# Thickness ratio of a converted layer: WO₃ to B₂O₃ by BCl₃

## Question

A flat film of WO₃ with thickness $h_\text{old}$ lies on an inert, rigid substrate. Exposure to BCl₃ turns it completely into B₂O₃. The tungsten leaves as gaseous WCl₆, and all the oxygen of the film stays in the new layer:

$$\mathrm{WO_3(s)+2\,BCl_3(g)\rightarrow B_2O_3(s)+WCl_6(g)}$$

(a) Derive the thickness ratio $h_\text{new}/h_\text{old}$ from the oxygen content of the film. (4 points)

(b) Derive it again from the motion of the interface and the surface, without a balance of oxygen. (6 points)

(c) State what each derivation assumes. (4 points)

(d) Evaluate the ratio for a model film. (4 points)

(e) Find the ratio when part of the tungsten leaves as WO₂Cl₂. (2 points)

**Conventions.** $V_\text{old}$ and $V_\text{new}$ are the volumes of one mole of formula units, WO₃ and B₂O₃, in the films as they are. The amounts $n_\text{old}$ and $n_\text{new}$ count the same formula units. Thickness is measured along the normal of the substrate, and $A$ is the film area.

## (a) First derivation: oxygen inventory

**Step 1: from thickness to amount.** A dense, uniform film of thickness $h$ and area $A$ has the volume $Ah$. With molar volume $V$ it holds $n=Ah/V$ moles of formula units. Hence

$$h_\text{old}=\frac{n_\text{old}V_\text{old}}{A},\qquad h_\text{new}=\frac{n_\text{new}V_\text{new}}{A}.$$

The area is the same before and after, because the film stays attached to a rigid substrate and changes its volume along the normal. Division gives

$$\frac{h_\text{new}}{h_\text{old}}=\frac{n_\text{new}V_\text{new}}{n_\text{old}V_\text{old}}.\tag{1}$$

**Step 2: from oxygen to the ratio of amounts.** Let one formula unit of the old oxide contain $p$ oxygen atoms and one of the new oxide $q$. The old film holds $p\,n_\text{old}$ moles of oxygen atoms and the new film $q\,n_\text{new}$. No oxygen leaves and none is added, so

$$p\,n_\text{old}=q\,n_\text{new}\quad\Rightarrow\quad\frac{n_\text{new}}{n_\text{old}}=\frac pq .$$

**Step 3: result.** Insertion into (1) gives

$$\frac{h_\text{new}}{h_\text{old}}=\frac pq\,\frac{V_\text{new}}{V_\text{old}}.\tag{2}$$

WO₃ and B₂O₃ both contain three oxygen atoms per formula unit, so $p=q$. One mole of WO₃ yields one mole of B₂O₃, and

$$\boxed{\frac{h_\text{new}}{h_\text{old}}=\frac{V(\mathrm{B_2O_3})}{V(\mathrm{WO_3})}}\tag{3}$$

**The same rule for two other conversions.** Let X be a ligand that takes one bond, and let the old metal leave without oxygen. The oxygen counts are:

| Conversion | $p$ | $q$ |
|---|---|---|
| $\mathrm{3\,SiO_2+4\,AlX_3\rightarrow2\,Al_2O_3+3\,SiX_4}$ | 2 | 3 |
| $\mathrm{3\,ZnO+2\,AlX_3\rightarrow Al_2O_3+3\,ZnX_2}$ | 1 | 3 |

Equation (2) then gives, for SiO₂ and ZnO in this order,

$$\frac{h_\text{new}}{h_\text{old}}=\frac23\,\frac{V(\mathrm{Al_2O_3})}{V(\mathrm{SiO_2})},\qquad
\frac{h_\text{new}}{h_\text{old}}=\frac13\,\frac{V(\mathrm{Al_2O_3})}{V(\mathrm{ZnO})}.$$

## (b) Second derivation: moving boundaries and chlorine balance

This route follows the film during the exposure. It counts tungsten, boron and chlorine. Oxygen enters through the formulas of the two solids, and its conservation is not used.

**Step 1: geometry.** Let $z=0$ be the surface of the substrate. At time $t$ the remaining WO₃ fills $0<z<s(t)$ and the B₂O₃ fills $s(t)<z<u(t)$. Thus $s$ is the position of the interface and $u$ that of the outer surface. At the start $s=u=h_\text{old}$. At the end, at time $t_\text{f}$, $s=0$ and $u=h_\text{new}$.

Let $J_\text{B}$ be the net amount of BCl₃ taken up per area and time, and $J_\text{W}$ the amount of WCl₆ released per area and time. Both are counted as positive.

**Step 2: tungsten.** The remaining WO₃ holds $s/V_\text{old}$ moles of tungsten per area. The new layer holds none, so each mole lost from the WO₃ appears in the gas:

$$\frac{d}{dt}\left(\frac{s}{V_\text{old}}\right)=-J_\text{W}\quad\Rightarrow\quad\frac{ds}{dt}=-V_\text{old}J_\text{W}.\tag{4}$$

**Step 3: boron.** The B₂O₃ layer holds $2(u-s)/V_\text{new}$ moles of boron per area. All boron taken up is in this layer:

$$\frac{d}{dt}\left[\frac{2(u-s)}{V_\text{new}}\right]=J_\text{B}\quad\Rightarrow\quad\frac{d(u-s)}{dt}=\frac{V_\text{new}}{2}J_\text{B}.\tag{5}$$

**Step 4: chlorine.** Each BCl₃ brings three chlorine atoms and each WCl₆ carries six away. No chlorine is stored in the film and none leaves in another product. Therefore

$$3J_\text{B}=6J_\text{W}\quad\Rightarrow\quad J_\text{B}=2J_\text{W}.\tag{6}$$

**Step 5: velocity of the surface.** Equations (5) and (6) give $d(u-s)/dt=V_\text{new}J_\text{W}$. Elimination of $J_\text{W}$ with (4) yields

$$\frac{d(u-s)}{dt}=-\frac{V_\text{new}}{V_\text{old}}\frac{ds}{dt}
\quad\Rightarrow\quad
\frac{du}{dt}=\left(1-\frac{V_\text{new}}{V_\text{old}}\right)\frac{ds}{dt}.\tag{7}$$

The interface moves down, so $ds/dt<0$ during conversion. The outer surface therefore rises if $V_\text{new}>V_\text{old}$ and sinks if $V_\text{new}<V_\text{old}$.

**Step 6: integration.** The time drops out of (7), because both sides contain the same $dt$. Integration from the start to complete conversion gives

$$h_\text{new}=h_\text{old}+\int_{h_\text{old}}^{0}\left(1-\frac{V_\text{new}}{V_\text{old}}\right)ds
=h_\text{old}-h_\text{old}+\frac{V_\text{new}}{V_\text{old}}h_\text{old}
=\frac{V_\text{new}}{V_\text{old}}h_\text{old}.$$

This is equation (3). The result does not depend on how the flux varies with time. Integration of the separate rates shows the reason:

$$h_\text{old}=V_\text{old}\int_0^{t_\text{f}}J_\text{W}\,dt,\qquad
h_\text{new}=V_\text{new}\int_0^{t_\text{f}}J_\text{W}\,dt .$$

The same integral stands in both expressions and cancels in their ratio.

**Step 7: general ligand counts.** Let the old oxide be $\mathrm{M}_a\mathrm{O}_p$ and the new one $\mathrm{Q}_b\mathrm{O}_q$. The precursor is $\mathrm{QX}_k$ and the volatile product is $\mathrm{MX}_m$. Per mole of old oxide, $a$ moles of M leave and carry away $am$ moles of ligands. Each mole of new oxide needs $b$ moles of precursor, which bring $bk$ moles of ligands. The ligand balance is thus

$$bk\,n_\text{new}=am\,n_\text{old}.$$

Let M and Q keep their oxidation numbers $m$ and $k$, with X counted as $-1$ and O as $-2$. Neutrality of the oxides requires $am=2p$ and $bk=2q$. It follows that $n_\text{new}/n_\text{old}=p/q$, which is the factor in (2).

**Consequence for partial conversion.** Let the reaction stop when a thickness $c=h_\text{old}-s$ of WO₃ has been consumed. Integration of (7) down to $s=h_\text{old}-c$ gives

$$u=h_\text{old}+\left(\frac{V_\text{new}}{V_\text{old}}-1\right)c,\qquad
x=u-s=\frac{V_\text{new}}{V_\text{old}}\,c,\tag{8}$$

where $x$ is the thickness of the B₂O₃ layer. If a following removal step takes away this whole layer and no WO₃, the film that remains has the thickness $s=h_\text{old}-c$. The etch depth of the cycle is then

$$c=x\,\frac{V_\text{old}}{V_\text{new}}.\tag{9}$$

The thickness of the removed layer and the etch depth are equal if the two molar volumes are equal.

## (c) What each route assumes

**Shared premises.** Both routes use a fixed film area, dense and uniform solids of the stated compositions, and molar volumes that belong to the actual films. Equation (3) also needs complete conversion. Two of these premises can be relaxed explicitly:

- If the area changes from $A_\text{old}$ to $A_\text{new}$, Step 1 of (a) gives the right-hand side of (3) an additional factor $A_\text{old}/A_\text{new}$.
- If a fraction $\varepsilon$ of the new layer's volume is empty and $V_\text{new}$ refers to the solid part, then $n_\text{new}V_\text{new}=(1-\varepsilon)Ah_\text{new}$. The right-hand side of (3) is then divided by $1-\varepsilon$.

**Premises of the individual routes.**

| | Oxygen inventory (a) | Moving boundaries (b) |
|---|---|---|
| Conserved quantity | oxygen in the film | tungsten, boron and chlorine in film and gas |
| Volatile products | free of oxygen, otherwise unspecified | WCl₆ |
| Time range | initial and final state | every moment of the exposure |
| Position of the two oxides | not needed, since the end states are compared | WO₃ below, B₂O₃ above, with a sharp flat interface |
| Storage in the film | no oxygen outside B₂O₃ at the end | no chlorine, no tungsten in B₂O₃, no boron outside B₂O₃ |

**Oxygen retention is a premise in (a) and a result in (b).** During the exposure the film holds, per area,

$$\frac{3s}{V_\text{old}}+\frac{3(u-s)}{V_\text{new}}
=\frac{3s}{V_\text{old}}+\frac{3(h_\text{old}-s)}{V_\text{old}}
=\frac{3h_\text{old}}{V_\text{old}}$$

moles of oxygen atoms, where (8) was used for $u-s$. The sum does not contain $s$ and is therefore constant.

**The identity of the gas matters in (b).** Suppose that tungsten leaves as WCl₅ and the remaining chlorine as Cl₂:

$$\mathrm{WO_3+2\,BCl_3\rightarrow B_2O_3+WCl_5+\tfrac12\,Cl_2}.$$

Route (a) applies without change, since neither gas contains oxygen. In route (b) the chlorine balance must include the Cl₂. With $J_{\mathrm{Cl_2}}=J_\text{W}/2$, where $J_\text{W}$ now counts WCl₅, it reads $3J_\text{B}=5J_\text{W}+2J_{\mathrm{Cl_2}}=6J_\text{W}$, and (6) is recovered. A balance without the Cl₂ would give $J_\text{B}=5J_\text{W}/3$ and a thickness too small by the factor $5/6$.

**Loss of the new oxide.** Removal of B₂O₃ during the exposure violates both sets of premises: oxygen leaves the film in (a), and boron taken up does not stay in the layer in (b).

## (d) Evaluation for a model film

The model film has the composition WO₃, a thickness of 3 nm and an assumed density of 7 g/cm³. The B₂O₃ formed from it has an assumed density of 2 g/cm³. The atomic masses are 183.84 amu for W, 10.81 amu for B and 15.999 amu for O. The results below belong to this model.

**Molar volumes.** With molar mass $M$ and density $\rho$, $V=M/\rho$:

| Oxide | $M$ in g/mol | $V$ in cm³/mol |
|---|---|---|
| WO₃ | 231.8 | 33.1 |
| B₂O₃ | 69.62 | 34.8 |

**Complete conversion.** Equation (3) gives $h_\text{new}/h_\text{old}=$ 1.05, and the new layer is 3.15 nm thick. The surface rises by 0.153 nm.

**Mass.** The mass per area is $\rho h$. Its ratio follows from (3) as

$$\frac{\rho_\text{new}h_\text{new}}{\rho_\text{old}h_\text{old}}=\frac{M_\text{new}}{M_\text{old}},$$

so the densities cancel. The value is 0.300: the mass per area falls from 21 mg/m² to 6.31 mg/m². The film becomes thicker and lighter at the same time. The change agrees with the exchange of one tungsten atom for two boron atoms at constant oxygen content, since

$$M_\text{new}-M_\text{old}=2M_\text{B}-M_\text{W}.$$

**Partial conversion.** Let an exposure of the same initial film form a B₂O₃ layer of 0.5 nm. By (9) it consumes 0.476 nm of WO₃. Before removal the stack of both oxides is 3.02 nm thick. After complete and selective removal of the B₂O₃, 2.52 nm of WO₃ remain.

## (e) Part of the oxygen leaves with the tungsten

Let a fraction $\varphi$ of the tungsten leave as WO₂Cl₂ and the rest as WCl₆. Each mole of WO₃ then loses $2\varphi$ moles of oxygen atoms and keeps $3-2\varphi$. Division by the three oxygen atoms of B₂O₃ gives

$$\frac{n_\text{new}}{n_\text{old}}=1-\frac{2\varphi}{3},\qquad
\frac{h_\text{new}}{h_\text{old}}=\left(1-\frac{2\varphi}{3}\right)\frac{V_\text{new}}{V_\text{old}}.\tag{10}$$

The chlorine balance confirms this. Per mole of tungsten the gas carries away $6(1-\varphi)+2\varphi=6-4\varphi$ moles of chlorine atoms. They come from $2-4\varphi/3$ moles of BCl₃, whose boron forms $1-2\varphi/3$ moles of B₂O₃.

For $\varphi=0$ equation (3) returns. For $\varphi=1$ the reaction is

$$\mathrm{3\,WO_3+2\,BCl_3\rightarrow B_2O_3+3\,WO_2Cl_2},$$

and the thickness ratio is one third of that in (3), which is 0.350 for the model film.

The thickness stays unchanged when the right-hand side of (10) equals 1:

$$\varphi^*=\frac32\left(1-\frac{V_\text{old}}{V_\text{new}}\right).$$

For the model film $\varphi^*=$ 0.0728. Below this fraction the converted film is thicker than the original film, and above it the converted film is thinner.

The plot below shows the thickness ratio (10) against $\varphi$ for complete conversion of the model film, with the densities held at 7 g/cm³ for WO₃ and 2 g/cm³ for B₂O₃. The ratio falls linearly from 1.05 to 0.350 and crosses 1 at $\varphi^*$, so the converted film is thinner than the original over most of the range.

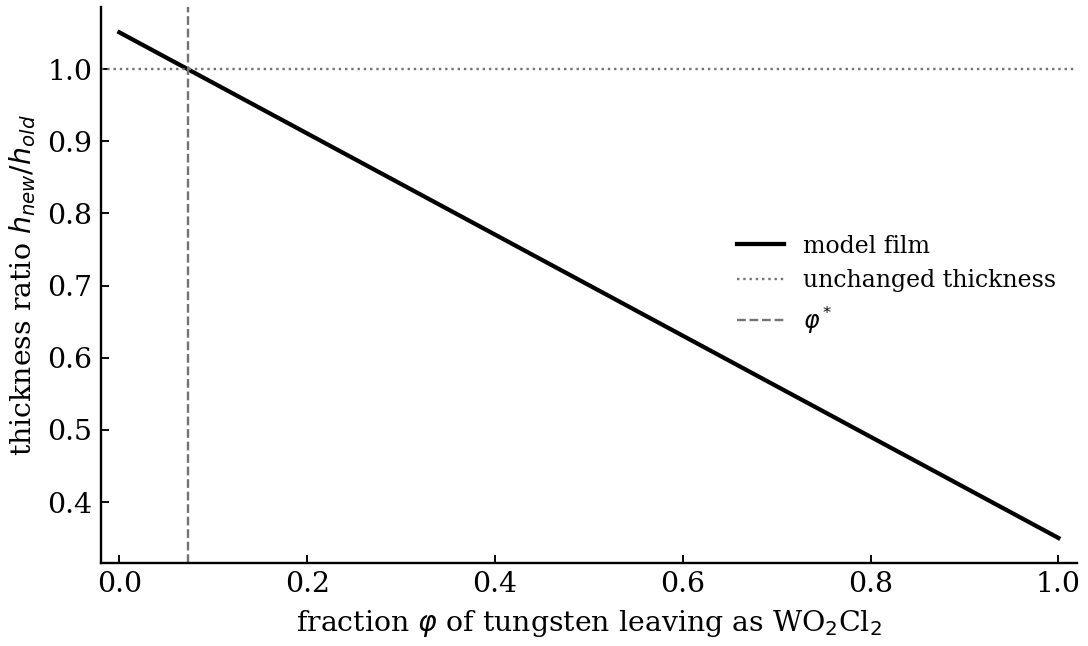

